We compared small siloxane rings, closed chains of alternating Si and O, by asking how far each must distort its silicon tetrahedra to reach a chosen mean Si-O-Si angle $\theta$. The model is purely geometrical. In a flat convex ring with $n$ silicons, the interior angles of the $2n$-sided polygon have a fixed sum, so the mean O-Si-O and mean Si-O-Si angles together make $360^\circ(1-1/n)$, whatever the bond lengths. Three targets for $\theta$ were tested on flat rings with three and four silicons, and then on a four-silicon ring allowed to leave the plane.

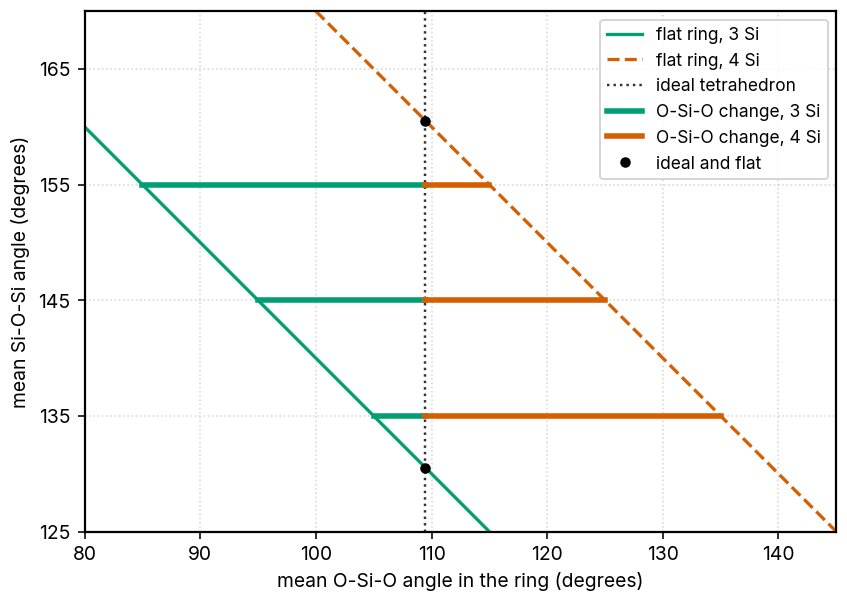

**Figure 1.** Angular cost of flatness in siloxane rings. The sloping lines join all pairs of mean angles allowed in flat convex rings with three silicons (teal, solid) and four silicons (orange, dashed). The vertical dotted line marks the ideal tetrahedral angle. Each thick horizontal bar runs from this line to one of the flat-ring lines, and its length is the change in mean O-Si-O angle that the ring needs at that Si-O-Si angle. Black dots mark rings that are both flat and ideally tetrahedral. Only the O-Si-O angles inside the ring are counted.

Among flat rings, the better choice is the one with the shorter bar, and the colour of that bar changes between the bottom and the top of Fig. 1. The two sloping lines are parallel and $30^\circ$ apart horizontally, so for any target between the heights of the black dots the two costs add up to $30^\circ$: what one ring saves, the other pays. They are equal midway in height between the dots, at $\theta=145.5^\circ$, which is why the middle pair of bars is so nearly balanced. Below this angle the three-silicon ring needs the smaller change, and above it the four-silicon ring does. The preference is strong at the outer targets; in the lowest pair, one bar is more than five times as long as the other. The distortions also differ in kind. Teal bars extend to the left of the dotted line, so the three-silicon ring must squeeze its O-Si-O angles, whereas the four-silicon ring must widen them. Counting whole rings instead of single angles hardly moves the boundary. Suppose that every O-Si-O angle in the ring carries the same quadratic penalty and that the changes, $\delta_3$ and $\delta_4$, are shared equally within each ring. The totals then match when $3\delta_3^2=4\delta_4^2$. Together with $\delta_3+\delta_4=30^\circ$, this gives $\delta_3=16.1^\circ$ and $\delta_4=13.9^\circ$, and the tie shifts by only about one degree, to $\theta=146.6^\circ$. A real silicon centre may resist squeezing and widening differently, which would move the boundary further.

If the ring need not be flat, a third option removes the O-Si-O cost altogether. Puckering at a fixed mean O-Si-O angle can lower the mean Si-O-Si angle but cannot raise it above the flat value, so each sloping line is a ceiling for its ring. Starting from the upper black dot, a four-silicon ring can therefore move down the dotted line, through the points where the bars meet, with its tetrahedra still ideal. The three-silicon ring starts from the lower dot, beneath all three targets, and puckering cannot help it reach any of them. To measure what the four-silicon ring pays instead, we placed its oxygens and its silicons on squares in two parallel planes, turned by $45^\circ$ relative to each other, with all bonds of length $d$. The separation $h$ of the planes then follows from

$$
\frac{h^2}{d^2}=\frac{4}{\sqrt3}\,s-2s^2-\frac13,\qquad s=\sin\frac{\theta}{2},
$$

which gives $h/d=0.12$, $0.22$ and $0.31$ for the targets $155^\circ$, $145^\circ$ and $135^\circ$. The first few degrees are the most expensive in height: closing the angle from the upper dot to the top pair of bars is about a fifth of the way to the lowest pair, yet it already takes two fifths of the final separation. The choice thus depends on which constraint matters most. For a flat ring, the three-silicon ring is best at the lower target angles and the four-silicon ring at the higher ones; where the tetrahedra must stay ideal, the puckered four-silicon ring is the only one of the three that reaches all the targets. Which ring costs the least energy depends also on the stiffness of the angles at silicon and oxygen, which geometry alone does not supply.